# A ripple on a turntable and a ball on a rotating saddle

A ball placed on a saddle rolls off. Spin the saddle fast enough and, with negligible friction, the ball stays near the centre, because its inertia stops it from following the downhill direction as it sweeps past.

Ripples on silicon under a slanted argon beam face a similar alternation. As the substrate turns, the beam runs along the crests, which flattens them, then across them, which can make them grow. The curve follows a ripple of 38 nm wavelength through half of a two-hour turn, in a small-slope model with rough material values and the beam 50° from the surface normal.

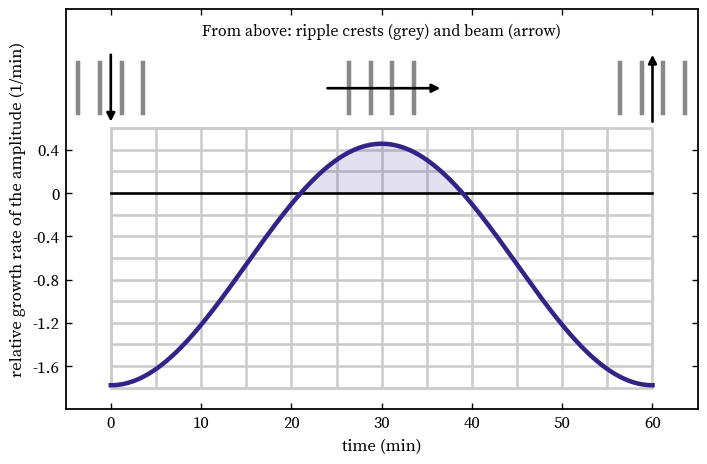

## What changes: no inertia

A ripple has no velocity to carry over. Its amplitude $A$ obeys $\dot A = rA$, where $r$ is the plotted rate, so $\ln A$ changes by the area under the curve. The curve is a shifted cosine, and its mean lies midway between its top and bottom. That level is below zero, so each turn ends in a net loss, at any speed. Were it above zero, no speed would help. The symmetric saddle has zero average curvature, yet fast rotation still holds the ball.

## What carries over: slow turning is dangerous

How much does the ripple grow before the loss sets in? Take the shaded cap's width between the zero crossings and its height. For a nearly parabolic arch,

$$\ln(\text{gain}) \approx \tfrac23 \times \text{width} \times \text{height}.$$

You should get about 5.5: a gain of more than two hundred. A ripple of 0.1 nm would then exceed 20 nm, over half its own wavelength. The small-slope model fails well before that, and the decay it promises afterwards can't be relied on.

Now turn the substrate once every 6 s. The heights stay the same, but the time axis shrinks 1200-fold, and the area with it. The logarithm drops to about 0.005, a temporary growth of half a percent.